# Siloxane conversion limit set by trapped water

I consider two hydroxylated oxide surfaces joined into one closed interface. Silanol groups condense into siloxane bridges and release water,

$$\mathrm{SiOH}+\mathrm{SiOH}\;\rightleftharpoons\;\mathrm{Si{-}O{-}Si}+\mathrm{H_2O}.$$

The water stays in the interface and takes part in the reverse reaction. I want the equilibrium fraction of silanol that has condensed, as a function of the equilibrium constant and of the water present at the start.

## Premises and conventions

1. The interface holds $N$ pairs of silanol groups at the start. A pair is a unit of counting: any silanol may condense with any other, and no group has a fixed partner.
2. I count the siloxane bridges formed from these silanols. Their number is zero at the start.
3. There are $wN$ water molecules in the interface at the start, with $w\ge 0$. So $w$ is the initial water per silanol pair.
4. The interface is closed: no water leaves it and none enters. The condensation above is the one reaction that changes the three populations.
5. Temperature $T$, area $A$ and thickness of the interfacial layer are fixed.
6. The three populations are ideal. With $N_i$ members of species $i$ and a common reference areal density $\Gamma^\circ$, the Helmholtz energy is

$$F=\sum_i N_i\left[\varphi_i(T)+k_BT\left(\ln\frac{N_i}{A\Gamma^\circ}-1\right)\right].$$

Here $\varphi_i$ is the standard energy per member and does not depend on composition. The index $i$ runs over silanol (OH), siloxane (S) and water (W).

7. The system reaches equilibrium, which at fixed $T$ and fixed layer volume is the minimum of $F$ over the compositions that the reaction can reach.

## Counting the species

Let $x$ be the condensed fraction of the silanol pairs. When $xN$ pairs have condensed, $2xN$ silanols are gone, $xN$ bridges exist and $xN$ water molecules have been added to the initial $wN$. Hence

$$N_{\mathrm{OH}}=2(1-x)N,\qquad N_{\mathrm S}=Nx,\qquad N_{\mathrm W}=N(w+x).$$

The range is $0\le x\le 1$. The sum of the three numbers is $N(2+w)$, independent of $x$, because the reaction turns two members into two members.

## From the free energy to mass action

I first need the chemical potential of each species. Differentiating one term of $F$ with respect to its own $N_i$ gives

$$\mu_i=\frac{\partial F}{\partial N_i}=\varphi_i+k_BT\left(\ln\frac{N_i}{A\Gamma^\circ}-1\right)+k_BT=\varphi_i+k_BT\ln\frac{N_i}{A\Gamma^\circ}.$$

The last $k_BT$ in the middle expression comes from differentiating the logarithm, and it cancels the $-1$.

Along the reaction the populations change by $dN_{\mathrm{OH}}=-2{N}\,dx$ and $dN_{\mathrm S}=dN_{\mathrm W}=N\,dx$. The chain rule then gives

$$\frac{dF}{dx}=N\left(\mu_{\mathrm S}+\mu_{\mathrm W}-2\mu_{\mathrm{OH}}\right).$$

I insert the chemical potentials and write $\Delta\varphi=\varphi_{\mathrm S}+\varphi_{\mathrm W}-2\varphi_{\mathrm{OH}}$. The logarithms combine to

$$\ln\frac{N_{\mathrm S}N_{\mathrm W}}{N_{\mathrm{OH}}^2}=\ln\frac{x(w+x)}{4(1-x)^2}.$$

The factor $A\Gamma^\circ$ has dropped out, since it appears twice in the numerator and twice in the denominator. The number $N$ drops out for the same reason. Therefore

$$\frac{1}{Nk_BT}\frac{dF}{dx}=\frac{\Delta\varphi}{k_BT}+\ln\frac{x(w+x)}{4(1-x)^2}.$$

The constant built from the numbers of individual groups is

$$K_c=\frac{N_{\mathrm S}N_{\mathrm W}}{N_{\mathrm{OH}}^2}\bigg|_{\mathrm{eq}}=e^{-\Delta\varphi/k_BT}.$$

I count silanol in pairs, so I absorb the factor of four into the constant:

$$K=4{K}_c=4\exp\left(-\frac{\Delta\varphi}{k_BT}\right).$$

This convention matters when a value of $K$ is carried over from elsewhere: a constant defined with individual silanol groups must be multiplied by four before it enters the formulas below.

With the reaction quotient

$$Q(x)=\frac{x(w+x)}{(1-x)^2}$$

the slope of the free energy becomes

$$\frac{dF}{dx}=Nk_BT\,\ln\frac{Q(x)}{K}.$$

A stationary point therefore satisfies the mass-action equation

$$\boxed{K=\frac{x(w+x)}{(1-x)^2}}$$

## One equilibrium, and it is a minimum

For $0<x<1$ I take the logarithmic derivative of $Q$ at fixed $w$:

$$\frac{d\ln Q}{dx}=\frac1x+\frac1{w+x}+\frac2{1-x}>0.$$

All three terms are positive, so $Q$ rises strictly. It tends to 0 as $x\to0$ and grows without bound as $x\to1$. It follows that $Q$ takes each positive value $K$ once in $0<x<1$.

Below that point $Q<K$ and $dF/dx<0$. Above it $Q>K$ and $dF/dx>0$. The stationary point is thus the minimum of $F$ over the whole range, and the interface has a single equilibrium conversion for each pair $(K,w)$.

## Solving for the conversion

I multiply the mass-action equation by $(1-x)^2$ and collect everything in

$$P(x)=K(1-x)^2-x(w+x)=0.$$

Expanding the square gives $K-2{K}x+Kx^2-wx-x^2$, so

$$P(x)=(K-1)x^2-(2{K}+w)x+K.$$

For $K\ne1$ this is a quadratic. Its discriminant is

$$D=(2{K}+w)^2-4{K}(K-1)=4{K}^2+4{K}w+w^2-4{K}^2+4{K}.$$

The terms in $K^2$ cancel, which leaves

$$D=w^2+4{K}(1+w)>0.$$

### Choosing the root

The sign of the leading coefficient $K-1$ changes at $K=1$, so I choose the root by the slope of $P$, which works on both sides. The slope is

$$P'(x)=2(K-1)x-(2{K}+w).$$

Squaring it and comparing with $P$ gives the identity

$$P'(x)^2=D+4(K-1)P(x).$$

At a root of $P$ this reduces to $P'^2=D$, so the slope there is either $+\sqrt D$ or $-\sqrt D$.

Since $P=(1-x)^2(K-Q)$, the polynomial is positive below the equilibrium conversion and negative between it and $x=1$. At the equilibrium root $P$ crosses zero downwards, and the slope must be $-\sqrt D$:

$$2(K-1)x-(2{K}+w)=-\sqrt D.$$

Solving for $x$ gives

$$\boxed{x=\frac{2{K}+w-\sqrt{w^2+4{K}(1+w)}}{2(K-1)}\qquad(K\neq1)}$$

### The case $K=1$

At $K=1$ the quadratic term of $P$ vanishes. The equation is linear, $-(2+w)x+1=0$, and

$$\boxed{x=\frac1{2+w}\qquad(K=1)}$$

### One form for both cases

The boxed fraction has a vanishing numerator and a vanishing denominator at $K=1$. I remove this by multiplying both by $2{K}+w+\sqrt D$. The new numerator is $(2{K}+w)^2-D=4{K}(K-1)$ by the definition of $D$. The factor $2(K-1)$ cancels and leaves

$$x=\frac{2{K}}{2{K}+w+\sqrt{w^2+4{K}(1+w)}}.$$

At $K=1$ the root is $\sqrt{w^2+4w+4}=w+2$, and the expression becomes $2/(4+2w)=1/(2+w)$, in agreement with the linear equation. This form therefore covers every $K>0$.

## What the trapped water does

### The dry interface still has a limit

With $w=0$ the mass-action equation is a perfect square, $K=[x/(1-x)]^2$. Both $x$ and $1-x$ are positive, so I take the positive root, $\sqrt K=x/(1-x)$, and find

$$x_0=\frac{\sqrt K}{1+\sqrt K},\qquad 1-x_0=\frac1{1+\sqrt K}.$$

For every finite $K$ some silanol is left, although no water was present at the start. The water that holds the reaction back is the water that the condensation itself has released.

### Initial water lowers the conversion

To see the effect of $w$ and of $K$ together, I differentiate $\ln K=\ln x+\ln(w+x)-2\ln(1-x)$:

$$d\ln K=\left[\frac1x+\frac1{w+x}+\frac2{1-x}\right]dx+\frac{dw}{w+x}.$$

I put the bracket over the common denominator $x(w+x)(1-x)$. Its numerator is

$$(w+x)(1-x)+x(1-x)+2x(w+x)=w+2x+wx.$$

At fixed $K$ the left side is zero, and

$$\frac{\partial x}{\partial w}=-\frac{x(1-x)}{w+2x+wx}<0.$$

At fixed $w$ the term in $dw$ is zero, and

$$\frac{\partial x}{\partial\ln K}=\frac{x(1-x)(w+x)}{w+2x+wx}>0.$$

Initial water thus lowers the conversion, and $x_0$ is the upper limit for a closed interface with $w\ge0$. Near the dry state the first derivative becomes $-(1-x_0)/2$: each small addition of water per pair costs $(1-x_0)/2$ times that addition in converted fraction.

### How much water a target conversion allows

I can also solve the mass-action equation for $w$:

$$w=\frac{K(1-x)^2}{x}-x.$$

A target $x$ can be reached with $w\ge0$ if $K(1-x)^2\ge x^2$, which is the condition $x\le x_0$. For half conversion, $x=1/2$, the allowance is $w=(K-1)/2$. With $K<1$ this is negative, so a closed interface then stays below half conversion even when it starts dry.

### Two limiting forms

For fixed $K$ and growing $w$, the root $\sqrt D$ approaches $w$ in ratio, and the denominator of the single form approaches $2w$. Hence $wx\to K$: in the wet limit the conversion falls as $K/w$.

For fixed $w$ and growing $K$, I start from the unreacted fraction,

$$1-x=\frac{w+\sqrt D}{2{K}+w+\sqrt D}.$$

The numerator approaches $2\sqrt{K(1+w)}$ in ratio and the denominator $2{K}$. Hence $\sqrt K\,(1-x)\to\sqrt{1+w}$. The remaining silanol falls as the inverse square root of $K$, and initial water enlarges it by the factor $\sqrt{1+w}$.

## Test of the cause: taking water out

If trapped water sets the limit, removing water must lift it. Suppose that $rN$ water molecules are taken out in total and the interface is then closed and equilibrated. The water count becomes $N(u+x)$ with $u=w-r$, and every other premise stays as it was.

The mass-action equation keeps its form with $u$ in place of $w$. For $-1<u<0$ the allowed range is $-u<x<1$, since the water count cannot be negative. In that range $Q$ again rises strictly from 0 without bound, and the slope argument selects the same root:

$$x=\frac{2{K}}{2{K}+u+\sqrt{u^2+4{K}(1+u)}}.$$

The square root exceeds $|u|$ as long as $u>-1$, so the denominator exceeds $2{K}$ and $x<1$. At $u\to-1$ the square root tends to 1, the denominator tends to $2{K}$ and $x\to1$.

Full conversion is therefore approached when the net removal approaches one water molecule per silanol pair. This is the amount that complete condensation releases. For a given finite $K$, the gap between $x_0$ and 1 is thus due to retained reaction water.

The plot below shows the equilibrium conversion $x$ against the net water $u$, with $K$ held fixed along each curve at values from 0.1 to 100. The curves cross the marked line $u=0$ at their dry limits $x_0$ and fall further to the right, where water is added. To the left they rise and meet at full conversion at $u=-1$, whatever the value of $K$.

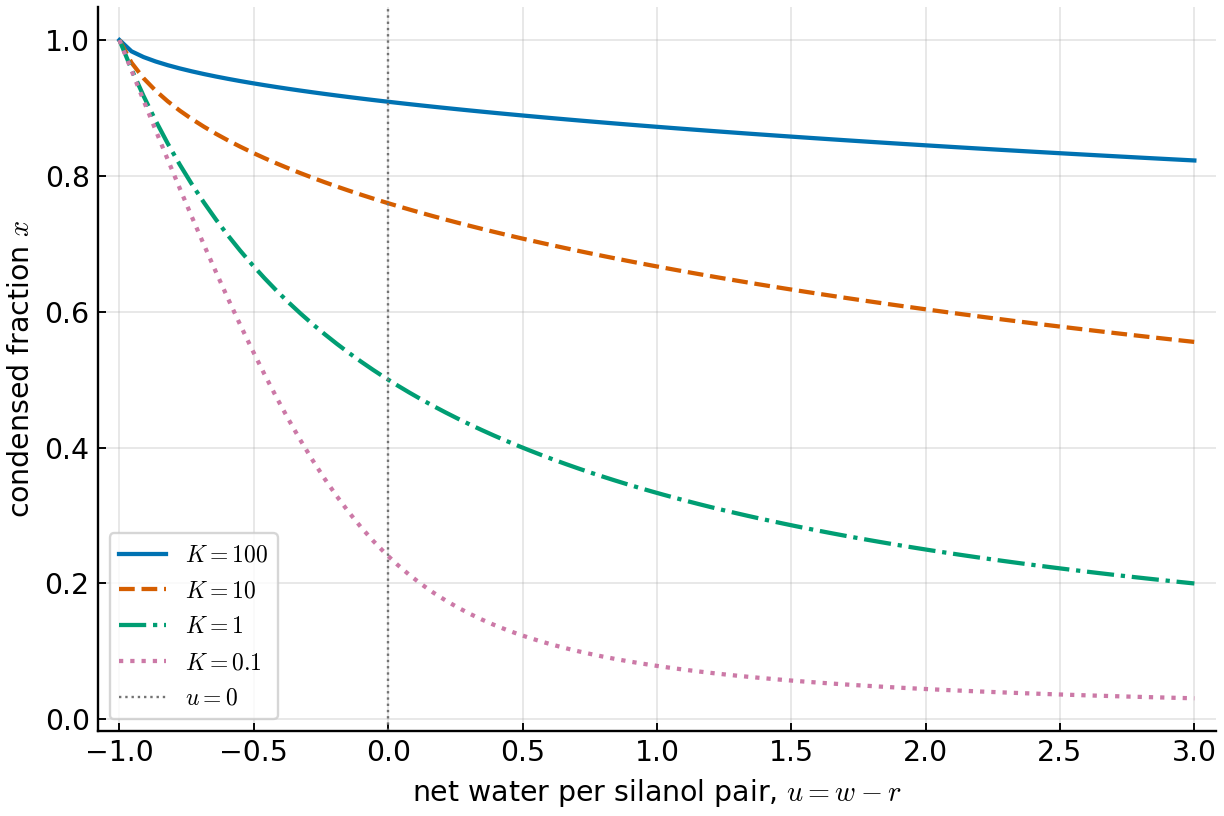

## Numerical illustration: dry vacuum-bonded oxide

I take a model oxide interface bonded dry in vacuum, with initial water per pair $w=$ 0 and pair-counted equilibrium constant $K=$ 10. In terms of individual silanol groups this is $K_c=$ 2.50.

The discriminant reduces to $D=$ 40, and the boxed solution reads

$$x_0=\frac{2{K}-\sqrt{4{K}}}{2(K-1)}=\frac{\sqrt K}{1+\sqrt K}.$$

The results are:

| Quantity | Value |
|---|---|
| condensed fraction $x_0$ | 0.7597 |
| unreacted fraction $1-x_0$ | 0.2403 |
| trapped water per initial pair, $w+x_0$ | 0.7597 |
| slope $\partial x/\partial w$ at the dry state | −0.1201 |

To turn the fractions into areal densities I use an assumed initial density of 4 silanol pairs per nm², counted over both surfaces together. The model interface then keeps 1.92 unreacted silanol groups per nm² and holds 3.04 water molecules per nm². The interface started without molecular water, so all of this water came from the condensation, and it fixes the siloxane conversion at 76.0 percent.